# Faradaic leakage and the localisation length in ultrashort-pulse cobalt deposition

**Statement.** A voltage step $V$ of duration $t_p$ acts across an electrolyte gap $d$ of resistivity $\rho$. The two double layers, in series, have capacitance $C$ per area. If no faradaic current flows, their joint polarisation at the end of the pulse reaches the fraction $\theta = 1-1/e$ of $V$ in a gap of width

$$L=\frac{t_p}{\rho C}.$$

Narrower gaps are polarised more strongly and wider gaps less. If a faradaic current density $f(u)$ flows at joint polarisation $u$, the gap that reaches the same fraction is, to first order in $f$,

$$d_\theta = L(1-\varepsilon),\qquad 
\varepsilon=\frac{t_p}{CV}\int_0^{\theta}\frac{f(Vy)}{(1-y)^2}\,dy .$$

For a model cobalt cell with 20 ns pulses of 1.2 V, specified below, $\varepsilon$ is 1.13 %. The localisation length then shrinks from 400 nm by 4.51 nm.

## Premises and conventions

Both electrodes are cobalt and have equal areas. Before the pulse both interfaces are at equilibrium and the cell voltage is zero. During the pulse an ideal source holds the voltage at $V>0$. The current crosses the gap in straight lines, so each gap width can be treated separately, and the electrolyte acts as a resistance $\rho d$ per unit area.

Each interface has a constant capacitance $C_i$ per area. The magnitude of its overpotential is $\eta$, counted positive at both electrodes: it drives deposition at the cathode and dissolution at the anode. The composition of the electrolyte at the surfaces stays constant during the pulse. The sole electrode reaction is

$$\mathrm{Co^{2+}+2e^-\rightleftharpoons Co}.$$

Its rate follows the Butler–Volmer law with exchange current density $j_0$ and apparent anodic and cathodic transfer coefficients both equal to 1. Their sum is 2, the number of electrons transferred per cobalt ion. The net faradaic current density is therefore

$$i_F(\eta)=2j_0\sinh\frac{F\eta}{R_gT},$$

where $F$ is the Faraday constant and $R_g$ the gas constant.

This law is odd in the overpotential. The two interfaces start from the same state, carry the same total current and obey mirrored equations, so their overpotentials have equal magnitudes throughout the pulse. Hence $u=2\eta$, $C=C_i/2$, and

$$f(u)=2j_0\sinh\frac{u}{U},\qquad U=\frac{2R_gT}{F}.$$

## Where the assumption enters

The total current density $j$ satisfies two equations. The voltage balance is

$$V=\rho d\,j+u,$$

and the current balance at the interfaces is

$$j=C\frac{du}{dt}+f(u).$$

The assumption enters in the second equation. Setting $f=0$ makes all the current that crosses the electrolyte charge the double layers. Then

$$\rho C d\,\frac{du}{dt}=V-u,\qquad u(0)=0,$$

with the solution

$$u_0(t)=V\left[1-\exp\left(-\frac{t}{\rho C d}\right)\right].$$

At $t=t_p$ the exponent is $-L/d$. The choice $d=L$ gives $u_0=\theta V$, which proves the first part of the statement. Since $L/d$ falls as $d$ grows, so does the final polarisation.

With $f$ retained, the equation becomes

$$C\frac{du}{dt}=\frac{V-u}{\rho d}-f(u).$$

The faradaic current acts as a leak across the double layers. It lowers the charging rate at a given $u$, and a narrower gap is needed to reach $\theta V$ in the same time.

## Proof of the first correction

Introduce the dimensionless quantities

$$y=\frac{u}{V},\qquad \lambda=\frac{d}{L},\qquad g(y)=\frac{t_p f(Vy)}{CV}.$$

Here $g$ is the charge that the leak would pass in one pulse at constant polarisation $Vy$, divided by $CV$. Separating the variables in the charging equation gives

$$dt=\frac{\rho C d\;dy}{1-y-\lambda g(y)},$$

because $\rho d f/V=\lambda\rho L f/V=\lambda g$. Integrating from $y=0$ at the start to $y=\theta$ at $t=t_p$, and dividing by $\rho C d$, gives

$$\frac1\lambda=\int_0^\theta\frac{dy}{1-y-\lambda g(y)}. \tag{A}$$

Equation (A) contains the leak to all orders. It has one admissible solution. The denominator falls with $y$, so it is positive over the whole range when it is positive at $y=\theta$. As $\lambda$ rises from zero to the value at which the denominator vanishes at $\theta$, the left side falls from infinity to a finite value, while the right side rises from 1 to infinity. They meet once.

For small $g$ the integrand expands as

$$\frac{1}{1-y-\lambda g}=\frac1{1-y}+\frac{\lambda g}{(1-y)^2}+O(g^2).$$

The first term integrates to $-\ln(1-\theta)=1$. Therefore

$$\frac1\lambda=1+\lambda\varepsilon+O(g^2),\qquad 
\varepsilon=\int_0^\theta\frac{g(y)}{(1-y)^2}\,dy .$$

To first order this gives $\lambda=1-\varepsilon$, which is the stated correction.

### The same result from the time domain

Write $u=u_0+u_1$, where $u_1$ is of first order in $f$. It obeys

$$C\frac{du_1}{dt}=-\frac{u_1}{\rho d}-f(u_0),\qquad u_1(0)=0.$$

At $d=L$ the charging time $\rho Cd$ equals $t_p$. With $s=t/t_p$, the solution at the end of the pulse is

$$\frac{u_1(t_p)}{V}=-\int_0^1 e^{-(1-s)}\,g\!\left(1-e^{-s}\right)ds .$$

The slope of the uncorrected polarisation with respect to the gap is $\partial u_0/\partial d=-V/(eL)$ at $d=L$. Restoring the value $\theta V$ thus requires a shift $\delta d=eL\,u_1/V$. The substitution $y=1-e^{-s}$ turns this into $\delta d=-\varepsilon L$, in agreement with the first derivation.

## Form for the cobalt reaction

Let $v=V/U$. The hyperbolic-sine law gives

$$\varepsilon=\frac{2j_0t_p}{CV}\,I(v),\qquad 
I(v)=\int_0^\theta\frac{\sinh(vy)}{(1-y)^2}\,dy .$$

Substituting $z=1-y$ and integrating by parts yields

$$I(v)=e\sinh(v\theta)-v\int_{1/e}^{1}\frac{\cosh[v(1-z)]}{z}\,dz .$$

Splitting the hyperbolic cosine into exponentials gives the closed form

$$\begin{aligned}
I(v)=e\sinh(v\theta)-\frac v2\Big\{&e^{v}\left[\mathrm{Ei}(-v)-\mathrm{Ei}(-v/e)\right]\\
&+e^{-v}\left[\mathrm{Ei}(v)-\mathrm{Ei}(v/e)\right]\Big\},
\end{aligned}$$

where $\mathrm{Ei}(x)$ is the principal value of $\int_{-\infty}^{x}e^s\,ds/s$.

For $v\to0$ the law becomes linear, $\sinh(vy)\to vy$, and $I(v)\to(e-2)v$. The correction then reads

$$\varepsilon_{\rm lin}=(e-2)\,\frac{F j_0t_p}{R_gT\,C}.$$

This expression does not depend on $V$. The full expression does, because the leak grows with the sinh of the polarisation.

Two scalings follow for fixed $V$, $T$, $j_0$ and $C$. The relative correction is proportional to $t_p$ and independent of $\rho$. The shift $\varepsilon L$ is proportional to $t_p^2/\rho$, since $L$ itself is proportional to $t_p/\rho$.

## Size for 20 ns pulses

The model cell is at 298 K. Its assumed parameters are a resistivity of 50 Ω cm, a capacitance $C_i$ of 0.2 F m⁻² at each interface and an exchange current density of 0.1 A m⁻². The series capacitance is then 0.100 F m⁻², and the uncorrected length is 400 nm.

At 1.2 V the scale $U$ is 51.4 mV, so $v$ is 23.4. The table compares the first-order shrinkage $\varepsilon$ with the shrinkage $1-\lambda$ obtained by solving equation (A) numerically.

| Pulse amplitude (V) | First order, $\varepsilon$ (%) | Equation (A), $1-\lambda$ (%) | Corrected length from (A) (nm) |
|---:|---:|---:|---:|
| 1.0 | 0.134 | 0.135 | 399.5 |
| 1.2 | 1.13 | 1.17 | 395.3 |
| 1.3 | 3.33 | 3.84 | 384.6 |

In all three rows the first-order term is smaller than the shrinkage from equation (A). The gap between the two columns is the contribution of the higher orders.

The shrinkage rises ever more steeply with the pulse amplitude, and the first-order term falls further and further below the result of equation (A). Both are plotted against $V$ for pulses of 20 ns at 298 K, with $\rho$ = 50 Ω cm, $C_i$ = 0.2 F m⁻² and $j_0$ = 0.1 A m⁻² held fixed.

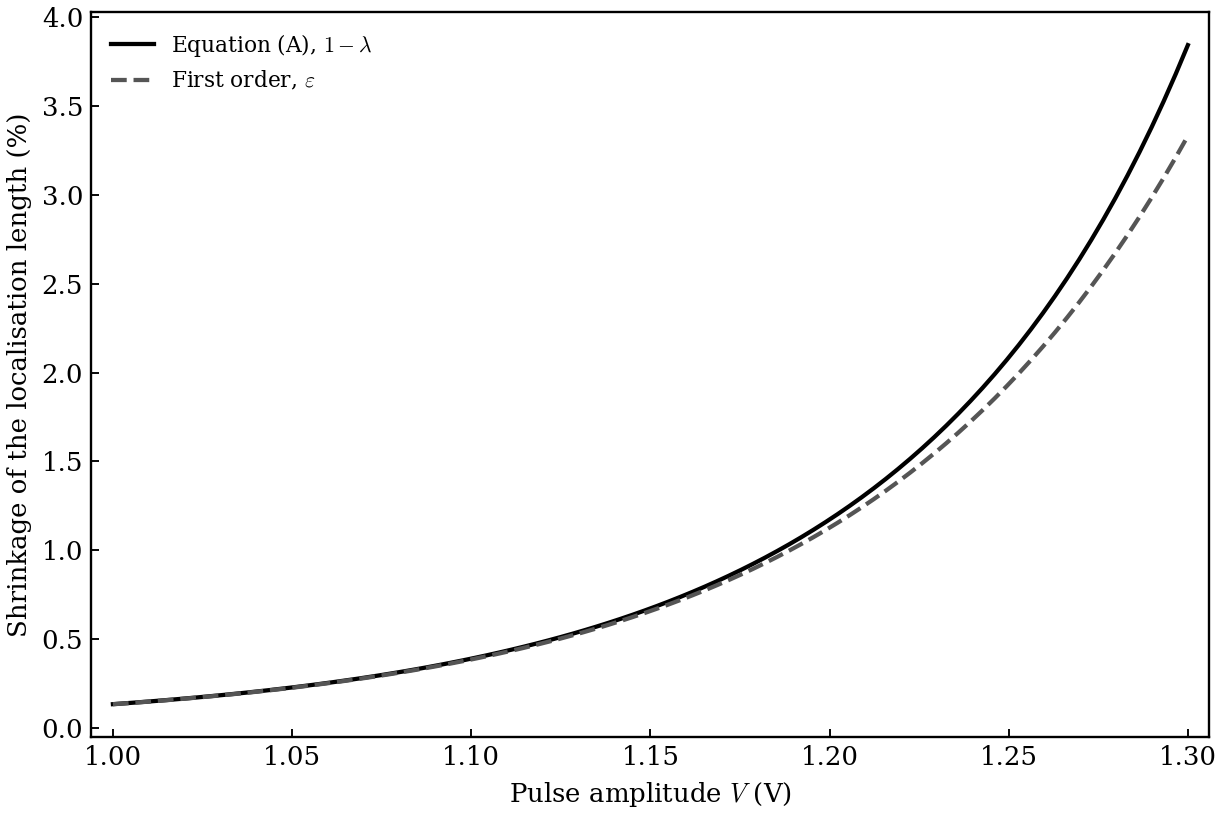

The linear law would give 5.59 × 10⁻⁵ % at 1.2 V. The first-order result with the full rate law is larger by a factor of 2.02 × 10⁴. 

## What the omitted current deposits

The current dropped in the charging law is the current that forms cobalt. Its leading-order charge per area during one pulse follows by inserting $u_0$ into $f$:

$$Q(d)=CV\int_0^1 g\!\left(1-e^{-Ls/d}\right)ds .$$

For the 1.2 V pulse at $d=L$, this charge is 0.455 % of $CV$. Two electrons per atom give 0.00170 cobalt atoms per nm² while the pulse is on.

Doubling the gap to $2L$ divides the final polarisation $u_0$ by 1.61, but divides the deposited charge by 210. In this model, deposition during the pulse is thus more sharply localised than polarisation. The assumption $f=0$ changes the length by the small fraction $\varepsilon$, yet it removes the whole deposit: the length can be calculated without the faradaic current, while the growth per pulse requires it.